Dear colleague,

To locate the conductivity threshold of your water-in-oil microemulsion, I model the droplets as identical sticky spheres and take conduction across the sample to begin where the mean size of clusters of touching droplets diverges. In the Percus–Yevick (PY) closure the mean coordination number is $z=2\lambda\eta$ and the mean cluster size is $S=(1-\lambda\eta)^{-2}$. Here $\eta$ is the droplet volume fraction and $\lambda$ is a contact amplitude defined below. Percolation therefore occurs at $z=2$, which puts the stickiness parameter $\tau$ on the Chiew–Glandt line

$$\tau_p(\eta)=\frac{19\eta^2-2\eta+1}{12(1-\eta)^2}.\tag{1}$$

I derive this first by factorisation and then by Laplace transformation, find the range of $\eta$ in which it holds, and list what each route assumes.

## The model and its equations

Lengths are in units of the droplet diameter, so $\eta=\pi\rho/6$ at number density $\rho$. The pair Boltzmann factor is

$$E(r)=\theta(r-1)+\frac{\delta(r-1)}{12\tau},$$

with $\theta$ the unit step. The second virial coefficient is then $(2\pi/3)[1-1/(4\tau)]$, and smaller $\tau$ means stronger adhesion.

The total and direct correlation functions obey the Ornstein–Zernike equation $h=c+\rho\,c*h$, where the star is a three-dimensional convolution. The PY closure is $1+h=Ey$ with $y=1+h-c$. It gives $c=0$ for $r>1$, and $h=-1$ and $y=-c$ for $r<1$. At contact, $h$ and $c$ carry the same shell $w\,\delta(r-1)$, with $w=\lambda/12$ and $\lambda=y(1)/\tau$.

I take $rh$ and $rc$ to be bounded apart from this shell. The convolution of two unit shells is proportional to $1/r$ for $r<2$, so $y=1+\rho\,c*h$ is continuous at $r=1$. Hence

$$\lambda\tau=-c(1^-).\tag{2}$$

With the abbreviations $n=2\pi\rho=12\eta$ and $x=\lambda\eta=nw$, the mean number of spheres touching a given one is

$$z=4\pi\rho w=2x.$$

Let $\rho h^+(r)$ be the density of spheres that belong to the same cluster as a sphere at the origin. The mean size of the cluster containing a randomly chosen sphere is $S=1+\rho\hat h^+(0)$, a hat denoting the three-dimensional Fourier transform. The pair-connectedness equation $h^+=c^++\rho\,c^+*h^+$ defines $c^+$, and its PY closure is

$$h^+=\theta(r-1)\,(h^+-c^+)+w\,\delta(r-1).$$

The shell has its full weight because every touching pair is connected. The closure gives $h^+=0$ for $r<1$ and $c^+=0$ for $r>1$.

Both problems thus have one form, with $\gamma=1$ for the thermal functions and $\gamma=0$ for the connectedness functions, whose superscript I now drop:

$$\begin{gathered}h=-\gamma+w\,\delta(r-1)\quad(r\le1),\qquad c=0\quad(r>1),\\ D\,(1+\rho\hat h)=1,\qquad D=1-\rho\hat c.\end{gathered}\tag{3}$$

I regard $D$ as a function of $s=ik$, with $k$ the wavenumber, and write $D_0=D(0)$. For $\gamma=0$ we have $S=1/D_0$. Integrals of $c$ that end at $r=1$ include the shell.

I seek solutions with $\int_0^\infty r^2|h|\,dr$ finite. Then $\hat h$ is finite, and $D$ has no zero on the imaginary $s$ axis. Since $D$ is real and continuous there and tends to 1, it is positive on that axis.

## First route: Wiener–Hopf factorisation

Define $K(r)=\int_r^\infty t\,c(t)\,dt$ and $J(r)=\int_r^\infty t\,h(t)\,dt$. Integration by parts turns the Fourier transforms into one-dimensional ones:

$$\rho\hat c=n\int_{-\infty}^{\infty}K(|r|)e^{-sr}dr,\qquad \rho\hat h=n\int_{-\infty}^{\infty}J(|r|)e^{-sr}dr.$$

Because $K$ is integrable and $D$ is even and positive on the axis, the Wiener–Hopf theorem gives

$$D(s)=q(s)\,q(-s),\qquad q(s)=1-n\int_0^\infty Q(r)e^{-sr}dr,$$

with $Q$ real and $q$ free of zeros for $\operatorname{Re}s\ge0$. By Wiener's lemma, $1/q(-s)-1$ is the transform of a function confined to $r<0$. Since $K$ vanishes beyond 1, the relation $q(s)=D(s)/q(-s)$ shows that $Q$ does too.

Inverting $D=q(s)q(-s)$ for $0<r<1$, and $q(s)(1+\rho\hat h)=1/q(-s)$ for $r>0$, gives

$$K(r)=Q(r)-n\int_r^1Q(t)\,Q(t-r)\,dt,\tag{4}$$

$$J(r)=Q(r)+n\int_0^1Q(t)\,J(|r-t|)\,dt.\tag{5}$$

At $r=1$ the function $J$ drops by $w$, while the integral in (5) is continuous. Therefore $Q(1^-)=w$. The derivative of (5) is

$$r\,h(r)=-Q'(r)+n\int_0^1Q(t)\,(r-t)\,h(|r-t|)\,dt.$$

For $0<r<1$ both arguments of $h$ lie inside the core, where $h=-\gamma$. Thus $Q'=\gamma(ar+b)$, with $a=1-n\int_0^1Q\,dt$ and $b=n\int_0^1tQ\,dt$, and

$$Q(r)=w+\gamma\left[\tfrac12a(r^2-1)+b(r-1)\right].$$

**Connectedness.** For $\gamma=0$ the function $Q$ is the constant $w$, so

$$q(s)=1-x\,\frac{1-e^{-s}}{s},\qquad S=\frac1{q(0)^2}=\frac1{(1-\lambda\eta)^2}.\tag{6}$$

For $\operatorname{Re}s\ge0$ we have $|(1-e^{-s})/s|\le1$, so $q$ has no zero there when $x<1$. For $x\ge1$ it has a real zero at some $s\ge0$, because $q(0)\le0$ and $q(+\infty)=1$. Equation (6) therefore holds for $x<1$, and $S$ diverges as $z=2x$ rises to 2.

**The contact amplitude.** For $\gamma=1$, inserting $Q$ into the definitions of $a$ and $b$ gives

$$(1-4\eta)a-6\eta b=1-x,\qquad \tfrac32\eta a+(1+2\eta)b=\tfrac12x,$$

with the solution

$$a=\frac{1+2\eta-x(1-\eta)}{(1-\eta)^2},\qquad b=\frac{x(1-\eta)-3\eta}{2(1-\eta)^2}.$$

Since $rc=-K'$, equations (2) and (4) give $\lambda\tau=K'(1^-)=a+b+xQ(0)$. Here $Q(0)=w-1/[2(1-\eta)]$, so

$$\lambda\tau=\frac{1+\eta/2}{(1-\eta)^2}-\frac{x}{1-\eta}+xw.\tag{7}$$

At the threshold $x=1$, $\lambda=1/\eta$ and $w=1/(12\eta)$. Then

$$\tau_p=\frac{\eta(1+\eta/2)}{(1-\eta)^2}-\frac{\eta}{1-\eta}+\frac1{12},$$

which is (1) when put over a common denominator.

## Second route: Laplace transforms and Liouville's theorem

I start again from (3) and determine $c$ directly. Let $C(s)$ and $H(s)$ be the Laplace transforms of $rc$ and $rh$. The function $C$ is entire, and $H$ is analytic for $\operatorname{Re}s>0$ and continuous up to the imaginary axis. On that axis

$$D=1+\frac ns\,[C(s)-C(-s)],\qquad 1+\rho\hat h=1-\frac ns\,[H(s)-H(-s)].$$

The first formula extends $D$ to an even entire function. The condition that the product of the two equals 1 becomes

$$D(s)H(s)-C(s)=D(s)H(-s)-C(-s).$$

The left side is analytic in the right half-plane and the right side in the left half-plane. By Morera's theorem they join into one even entire function.

Now define

$$G(s)=H(s)+\frac{\gamma}{s^2},\qquad P(s)=C(s)+\frac{\gamma D_0}{s^2}.$$

The function $G$ is the transform of $r(h+\gamma)$, which vanishes for $r<1$. At large $|s|$ in the right half-plane, $G=O(e^{-s})$, $D=1+O(e^s/s)$, and $C$ is bounded. The combination

$$DG-P=DH-C+\gamma\,\frac{D-D_0}{s^2}$$

is therefore even, entire and bounded. By Liouville's theorem it is constant, and the limit $s\to+\infty$ shows that the constant is zero:

$$D(s)\,G(s)=P(s).\tag{8}$$

Next consider $W(s)=G(s)P(-s)$. On the imaginary axis it equals $P(s)P(-s)/D(s)$, which is even, so it too continues to an even function on the plane. It is bounded at infinity, because $P(-s)=O(e^s)$ compensates the decay of $G$. At the origin it is regular for $\gamma=0$ and has the leading pole $D_0/s^4$ for $\gamma=1$. As $s\to+\infty$ the contact shells give $e^sG(s)\to w$ and $e^{-s}P(-s)\to w$. Liouville's theorem, applied after subtraction of the pole, gives

$$W(s)=w^2+\gamma\left(\frac{\beta}{s^2}+\frac{D_0}{s^4}\right),$$

with a constant $\beta$ still to be found.

Writing $D=1+n[P(s)-P(-s)]/s$ in (8) yields

$$P(s)+\frac ns\,W(s)=G(s)\left[1+\frac ns\,P(s)\right].$$

By the convolution theorem, the right side is the transform of a function that vanishes for $r<1$. The inverse transform of the left side must vanish there as well. With the shell restored, this means that for $r\le1$

$$r\,c(r)=w\,\delta(r-1)-nw^2-\gamma\left(D_0r+\frac{n\beta}{2}r^2+\frac{nD_0}{24}r^4\right).\tag{9}$$

In terms of the moments $M_j=\int_0^1r^{j+1}c\,dr$, the expansion of $D$ at small $s$ is

$$D=1-2nM_1-\tfrac13nM_3s^2+\dots$$

**Connectedness.** For $\gamma=0$, equation (9) gives $M_1=w-nw^2/2$. Hence

$$\frac1S=D_0=1-2x+x^2=(1-\lambda\eta)^2.$$

Also $G=w^2/C(-s)=we^{-s}/[1-x(1-e^{-s})/s]$. For $x\ge1$ this has a real pole at some $s\ge0$, which an integrable $h$ excludes. The finite-cluster solution thus ends at $x=1$, where $z=2$.

**The contact amplitude.** For $\gamma=1$ two conditions fix $D_0$ and $\beta$. One is $D_0=1-2nM_1$. The other is the $s^{-2}$ term of $P(s)P(-s)=D(s)W(s)$, which after division by $D_0$ reads $2M_0=\beta-nM_3/3$. With the moments of (9) they become

$$(1-8\eta-2\eta^2)D_0-36\eta^2\beta=(1-x)^2,$$

$$(1+\eta/2)^2D_0+(1+2\eta)^2\beta=w\,[2(1-x)+\eta(4-x)].$$

This linear system has determinant $(1-\eta)^4$. With $N=1+2\eta-x(1-\eta)$, its solution is

$$D_0=\frac{N^2}{(1-\eta)^4},\qquad \beta=\frac{2wN}{(1-\eta)^2}-\frac{[2+\eta-x(1-\eta)]^2}{4(1-\eta)^4}.$$

Equations (2) and (9) then give

$$\lambda\tau=xw+(1+\eta/2)D_0+6\eta\beta=xw+\frac{1+\eta/2}{(1-\eta)^2}-\frac{x}{1-\eta}.$$

This is (7) again, and setting $x=1$ gives the line (1).

## The range of the line, and its use for your samples

With $\phi=\eta/(1-\eta)$, equation (7) is the quadratic

$$\frac{x^2}{12}-(\tau+\phi)x+\phi+\frac32\phi^2=0.\tag{10}$$

I choose the root for which $y\to1$, and hence $\lambda\to1/\tau$, at infinite dilution. It is the smaller one:

$$x=6(\tau+\phi)-\sqrt{36(\tau+\phi)^2-12\phi-18\phi^2}.$$

The product of the roots is $12\phi+18\phi^2$, so $x=1$ can be the smaller root when this product is at least 1. That requires $\eta\ge\eta_*=(3\sqrt6-7)/5$. The line therefore begins at a volume fraction of 0.0697, where $\tau_*=\tau_p(\eta_*)$ is 0.0918. At lower volume fractions, (1) belongs to the discarded root.

The volume fraction $\eta$ runs along the horizontal axis of the figure, which shows the line (1) together with the value of $\tau$ at which the two roots of (10) merge and below which neither is real. The curves touch at $\eta_*$, where $\tau$ is 0.0918, and only the part of (1) to the right of this point is a percolation threshold. That part rises with $\eta$, and the clusters are finite above it.

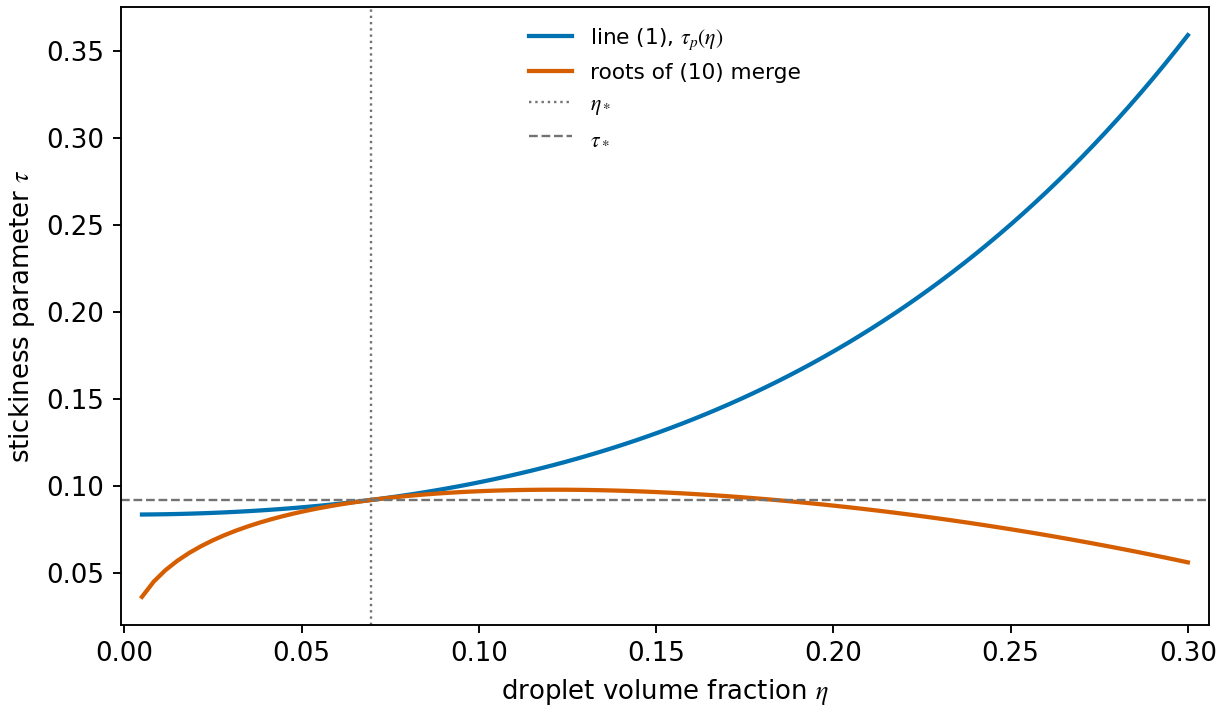

At $x=1$ the left side of (10) equals $\tau_p-\tau$, with $\tau_p=\tfrac1{12}+\tfrac32\phi^2$. For $\tau>\tau_p$ the value 1 lies between two real roots, and $S$ is finite. At fixed $\tau>\tau_*$, and provided the sample stays a uniform fluid up to the volume fraction $\eta_p$, the PY threshold lies at

$$\phi_p=\sqrt{\frac{12\tau-1}{18}},\qquad \eta_p=\frac{\phi_p}{1+\phi_p}.$$

Stronger adhesion thus lowers the threshold. Differentiating (10) there gives $dx/d\phi=36\phi_p/(18\phi_p^2+12\phi_p-1)$, which is finite and positive, so $S$ diverges as $(\eta_p-\eta)^{-2}$.

The thermal structure factor at zero wavenumber is $\chi=1/D_0$ with $\gamma=1$. At $x=1$ we have $N=3\eta$, so

$$\chi_p=\frac{(1-\eta_p)^4}{9\eta_p^2}.$$

The small-angle scattering of the model is therefore finite at the point where its clusters diverge. The table uses four assumed values of $\tau$, so its entries describe the model fluid.

| Assumed $\tau$ | Threshold $\eta_p$ | $\chi_p$ | $S$ at volume fraction 0.15 |
|---|---|---|---|
| 0.15 | 0.174 | 1.71 | 72.2 |
| 0.25 | 0.250 | 0.562 | 6.00 |
| 0.5 | 0.345 | 0.172 | 2.33 |
| 1.0 | 0.439 | 0.0573 | 1.53 |

## What each route assumes

**Both routes** assume a uniform equilibrium fluid of identical spheres with adhesion of zero range, and they count two spheres as bonded when they touch. They use the PY closure twice, for the thermal functions and for the connectedness functions. They take $rh$ and $rc$ to be bounded apart from the shell, take $h$ to be integrable over space, and select the smaller root of (10). Integrability confines the connectedness solution to $\lambda\eta<1$, so neither route gives $S$ beyond the threshold.

**The first route** rests on the Wiener–Hopf theorem, which needs an integrable kernel and a positive $D$ on the imaginary axis. It uses the finite range of $c$ to confine $Q$ to the unit interval, and the core condition to find $Q$ there. The factor $q$ must have no zero in the right half-plane. I verified this for connectedness, and for the thermal problem it follows from the premise that an integrable solution exists.

**The second route** uses no factorisation. It rests on continuation across the imaginary axis and on growth bounds at infinity. The core condition supplies the bound $e^{-s}$ on $G$, and the finite range of $c$ supplies the bound $e^{s}$ on $P(-s)$. It needs $D\ne0$ on the axis, both to show that $W$ is even and to divide by $D_0$. The polynomial form (9) is a result of these premises.

Since both routes solve the same equations (3), their agreement checks the algebra and gives no test of the closure. Applying (1) to your conductivity data adds the premise that charge passes between touching droplets and not through the oil. No conductance enters the equations, so they predict the position of the threshold in the $(\eta,\tau)$ plane and leave the magnitude of the conductivity undetermined.